# Phonon sidebands of a donor–acceptor line: notes in the margin

**The annotated line.** An optical transition is coupled linearly to one vibrational mode of energy $E_p=\hbar\omega$. The line in which the lattice gains a net number $p$ of phonons has the weight

$$W_p=e^{-S(2n+1)}\left(\frac{n+1}{n}\right)^{p/2} I_p(z),\qquad z=2S\sqrt{n(n+1)},\qquad n=\frac{1}{e^{E_p/kT}-1}.$$

**Conventions.** $I_p$ is the modified Bessel function, and $p$ runs over all integers. With $E_0$ the zero-phonon energy, line $p$ lies at $E_0-pE_p$ in emission and at $E_0+pE_p$ in absorption. Linear coupling means that both electronic states have the same $E_p$ and differ in the equilibrium position of the mode. The mode is in thermal equilibrium at temperature $T$ before the transition. The dipole matrix element does not depend on the lattice coordinate (Condon approximation). The $W_p$ are vibrational weights: the dependence of the optical rate on photon energy has been divided out.

## Note 1, beside the symbol $S$

**Problem.** The two equilibrium positions differ by $\Delta Q$, and $S$ is defined by $SE_p=\tfrac12M\omega^2\Delta Q^2$. Find the weights for an initial state without phonons, and show that absorption and emission share them.

**Solution.** Measure $Q$ from the initial minimum and put the final minimum at $-\Delta Q$. With $\ell=\sqrt{\hbar/M\omega}$ the lowering operator of the initial oscillator is $a=(Q/\ell+i\ell P/\hbar)/\sqrt2$. That of the final oscillator has $Q+\Delta Q$ in place of $Q$, so

$$b=a+g,\qquad g=\frac{\Delta Q}{\sqrt2\,\ell},\qquad g^2=\frac{M\omega\,\Delta Q^2}{2\hbar}=S.$$

The initial ground state obeys $a|0\rangle=0$, hence $b|0\rangle=g|0\rangle$. Let $c_p$ be its components on the number states of $b$. Then $\sqrt{p+1}\,c_{p+1}=g\,c_p$, which gives $c_p=c_0\,g^p/\sqrt{p!}$. Normalisation fixes $c_0^2=e^{-S}$, and

$$W_p(T=0)=e^{-S}\frac{S^p}{p!},\qquad p\ge0.$$

Exchanging the initial and final states turns $g$ into $-g$. This changes the sign of the odd components and leaves every weight as it was.

## Note 2, beside the Bessel function

**Problem.** Derive $W_p$ at finite temperature without summing products of oscillator overlaps.

**Solution.** Let $m$ be the initial phonon number, counted with $N_a=a^\dagger a$, and $k$ the final one, counted with $N_b=b^\dagger b$. The line index is $p=k-m$. Its generating function is a thermal average over the initial oscillator:

$$G(\theta)=\sum_pW_p\,e^{ip\theta}=\left\langle e^{-i\theta N_a}e^{i\theta N_b}\right\rangle .$$

Define $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$. Since $D^\dagger(g)\,a\,D(g)=a+g=b$, we have $e^{i\theta N_b}=D(-g)\,e^{i\theta N_a}D(g)$. Also $e^{-i\theta N_a}\,a\,e^{i\theta N_a}=a\,e^{i\theta}$, so

$$G(\theta)=\left\langle D(-ge^{-i\theta})\,D(g)\right\rangle .$$

Two rules finish the work.

- Product rule: $D(\alpha)D(\beta)=D(\alpha+\beta)\,e^{(\alpha\beta^*-\alpha^*\beta)/2}$. Here the phase factor is $e^{iS\sin\theta}$.
- Bloch's theorem for an operator $A$ linear in $a$ and $a^\dagger$, averaged over a thermal oscillator: $\langle e^A\rangle=e^{\langle A^2\rangle/2}$. It gives $\langle D(\gamma)\rangle=e^{-|\gamma|^2(n+1/2)}$.

With $\gamma=g(1-e^{-i\theta})$ and $|\gamma|^2=2S(1-\cos\theta)$,

$$\ln G=iS\sin\theta-S(2n+1)(1-\cos\theta)=S(n+1)(e^{i\theta}-1)+Sn(e^{-i\theta}-1).$$

This is the generating function of a difference of two independent Poisson counts: "created" with mean $S(n+1)$ and "absorbed" with mean $Sn$. Summing over the absorbed count $r$ gives, for $p\ge0$,

$$W_p=e^{-S(2n+1)}\sum_{r=0}^{\infty}\frac{[S(n+1)]^{p+r}(Sn)^r}{(p+r)!\,r!}.$$

The series $I_p(z)=\sum_r(z/2)^{2r+p}/[r!\,(r+p)!]$ with $z=2S\sqrt{n(n+1)}$ turns this into the annotated line. For $p<0$ the same sum with the two counts exchanged, together with $I_{-p}=I_p$, gives the same formula.

## Note 3, beside "tends to a Poisson distribution at $T=0$"

**Problem.** As $n\to0$ the factor $((n+1)/n)^{p/2}$ diverges for $p>0$. Show that $W_p$ stays finite, and find what happens to the lines with negative index.

**Solution.** For $p\ge0$ the leading term of the Bessel series is $(z/2)^p/p!$, and

$$\left(\frac{n+1}{n}\right)^{p/2}\frac{(z/2)^p}{p!}=\frac{S^p(n+1)^p}{p!}.$$

The divergence cancels, and $n\to0$ leaves $e^{-S}S^p/p!$. For the mirror line, $I_{-p}=I_p$ gives

$$W_{-p}=\left(\frac{n}{n+1}\right)^{p}W_p=e^{-pE_p/kT}\,W_p .$$

Lines that take energy from the lattice therefore vanish at $T=0$.

## Note 4, beside "centroid and variance"

**Problem.** Obtain both moments without Bessel identities, and find the distance between the absorption and emission centroids.

**Solution.** The means of independent counts subtract when the counts are subtracted, while their variances add. A Poisson count has variance equal to its mean. Therefore

$$\langle p\rangle=S(n+1)-Sn=S,\qquad \mathrm{var}(p)=S(n+1)+Sn=S(2n+1)=S\coth\frac{E_p}{2kT}.$$

The energy variance is $SE_p^2\coth(E_p/2kT)$. The emission centroid is $E_0-SE_p$ and the absorption centroid is $E_0+SE_p$. They differ by $2SE_p$ at every temperature for which the premises hold: heating broadens the distribution and leaves its mean in place.

## Note 5, beside "the zero-phonon weight is $\exp[-S\coth(E_p/2kT)]$"

**Problem.** The annotated line gives $W_0=e^{-S(2n+1)}I_0(z)$, which contains an extra factor $I_0(z)\ge1$. When does the factor belong there?

**Solution.** The exponential is the probability that both counts of Note 2 are zero. The factor $I_0$ adds the events with equal, non-zero numbers of created and absorbed phonons. Whether these return to the energy $E_0$ depends on the mode spectrum.

*Many modes of one energy.* Independent modes multiply their generating functions. With equal $n$ the exponents add, so the one-mode formula holds with $S=\sum_jS_j$. A phonon absorbed from one mode and a phonon created in another cancel in energy, and $I_0(z)$ stays.

*Many modes of slightly different energies.* Let $N$ modes have $S_j=S/N$ and energies so close that all $n_j$ may be set equal to $n$. Let no combination $\sum_jp_jE_j$ with integer $p_j$ vanish unless all $p_j=0$. The line exactly at $E_0$ then requires $p_j=0$ in each mode, and its weight is

$$Z_N=e^{-S(2n+1)}\left[I_0(z/N)\right]^N .$$

Since $1/(r!)^2\le1/r!$, the Bessel series obeys $I_0(x)\le e^{x^2/4}$. Hence $1\le[I_0(z/N)]^N\le e^{z^2/4N}$, and for $N\to\infty$

$$Z_N\to e^{-S(2n+1)}=\exp\left[-S\coth\frac{E_p}{2kT}\right].$$

The total weight with net index zero is still $W_0$. Its part $e^{-S(2n+1)}[I_0(z)-1]$ is now spread around $E_0$. So the coth formula gives the sharp line of a continuous band, and $W_0$ gives the whole group with $p=0$. At $T=0$ both equal $e^{-S}$.

## Note 6, beside "$S$ for a donor–acceptor pair"

**Problem.** An electron on a donor recombines with a hole on an acceptor at distance $R$. Model the carrier densities as rigid Gaussian clouds with standard deviations $\sigma_D$ and $\sigma_A$ along each axis. The host is an isotropic medium with static and high-frequency dielectric constants $\varepsilon_s$ and $\varepsilon_\infty$, and all its ionic polarisation belongs to longitudinal optical (LO) modes of one energy $E_p$. Find $S$.

**Solution.** The charged impurity cores are present before and after recombination. The equilibrium shift therefore comes from the carrier charge $\rho$ alone, $-e$ on the donor and $+e$ on the acceptor. Let $U$ be the electrostatic energy of $\rho$ in vacuum. In the medium it is $U/\varepsilon_\infty$ with the ions clamped and $U/\varepsilon_s$ after they relax. For harmonic modes the difference is the sum of $\tfrac12M\omega^2\Delta Q^2$, which by Notes 1 and 5 equals $SE_p$:

$$SE_p=U\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

The self-energy of each cloud belongs in $U$, because the ions respond to the whole density.

To find $U$, draw one point from each cloud. Their separation vector is Gaussian with mean length $R$ for its mean vector and variance $s^2=\sigma_D^2+\sigma_A^2$ per axis. The distance $r$ has the density

$$f(r)=\frac{r}{Rs\sqrt{2\pi}}\left[e^{-(r-R)^2/2s^2}-e^{-(r+R)^2/2s^2}\right],$$

and integrating $f(r)/r$ gives

$$\left\langle\frac1r\right\rangle=\frac1R\,\mathrm{erf}\frac{R}{\sqrt2\,s}.$$

For two points of the same cloud, $R\to0$ and $s=\sqrt2\,\sigma$, so $\langle1/r\rangle=1/(\sqrt\pi\,\sigma)$. Collecting the two self terms and the attraction,

$$S=\frac{e^2}{8\pi\varepsilon_0E_p}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\left[\frac1{\sqrt\pi\,\sigma_D}+\frac1{\sqrt\pi\,\sigma_A}-\frac2R\,\mathrm{erf}\frac{R}{\sqrt{2(\sigma_D^2+\sigma_A^2)}}\right].$$

As a check, equal clouds at $R\to0$ cancel each other's charge, and the bracket vanishes. For fixed clouds $S$ grows with $R$, since $\mathrm{erf}(x)/x$ falls with $x$.

## Note 7, beside "edge emission of CdS"

**Problem.** Apply the chain to a model donor–acceptor pair in CdS at 77 K and 300 K. Find $S$, the replica weights, the two zero-phonon weights, the width and the centroid separation.

**Solution.** The compiled dielectric constants of wurtzite CdS are $\varepsilon_s=$ 8.42 and $\varepsilon_\infty=$ 5.3 (Rakita 2019, 300 K, direction not given). They are used at both temperatures. The remaining parameters are assumed: an LO energy of 38 meV, cloud widths $\sigma_D=$ 2 nm and $\sigma_A=$ 0.8 nm, and a pair distance $R=$ 6 nm.

Note 6 gives a relaxation energy $SE_p$ of 33.0 meV, so $S=$ 0.869. The same clouds at infinite distance would give $S=$ 1.31. The thermal phonon number is 0.00327 at 77 K and 0.299 at 300 K. The weights follow from the annotated line:

| $p$ | emission energy | $W_p$ at 77 K | $W_p$ at 300 K |
|---|---|---|---|
| −1 | $E_0+E_p$ | 0.00119 | 0.0747 |
| 0 | $E_0$ | 0.418 | 0.328 |
| 1 | $E_0-E_p$ | 0.364 | 0.325 |
| 2 | $E_0-2E_p$ | 0.159 | 0.175 |
| 3 | $E_0-3E_p$ | 0.0460 | 0.0642 |

*Zero-phonon weight.* The coth formula gives 0.417 at 77 K and 0.250 at 300 K. By Note 5 these are the sharp lines if the LO energies form a narrow continuous band. The entries for $p=0$ in the table are the weights of the whole groups.

The weight $W_0$ of the whole zero-phonon group is compared with the coth formula for the sharp line as the temperature varies, with $S=$ 0.869 and $E_p=$ 38 meV held fixed. The two curves coincide at low temperature. On heating both fall, the sharp line faster, and the gap between them is the weight spread around $E_0$.

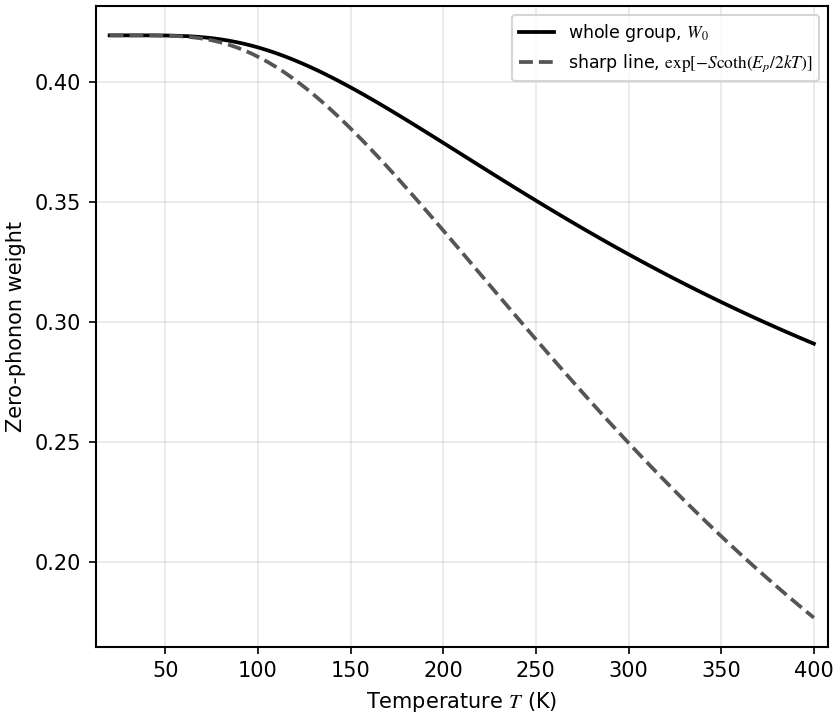

*Width.* The standard deviation $E_p\sqrt{S\coth(E_p/2kT)}$ of the sideband distribution is 35.5 meV at 77 K and 44.8 meV at 300 K.

*Centroids.* The emission centroid lies 33.0 meV below $E_0$. The absorption centroid of the same pair lies as far above it, and the separation $2SE_p$ is 66.0 meV at both temperatures.

*Reading $S$ back from the replicas.* The ratio of the first replica to the zero-phonon group is

$$\frac{W_1}{W_0}=\sqrt{\frac{n+1}{n}}\;\frac{I_1(z)}{I_0(z)},$$

which tends to $S$ as $T\to0$. In this model it is 0.870 at 77 K and 0.990 at 300 K. Taken for $S$, the ratio at 300 K would overestimate the coupling. The mean index $\sum_ppW_p$ returns $S$ at either temperature.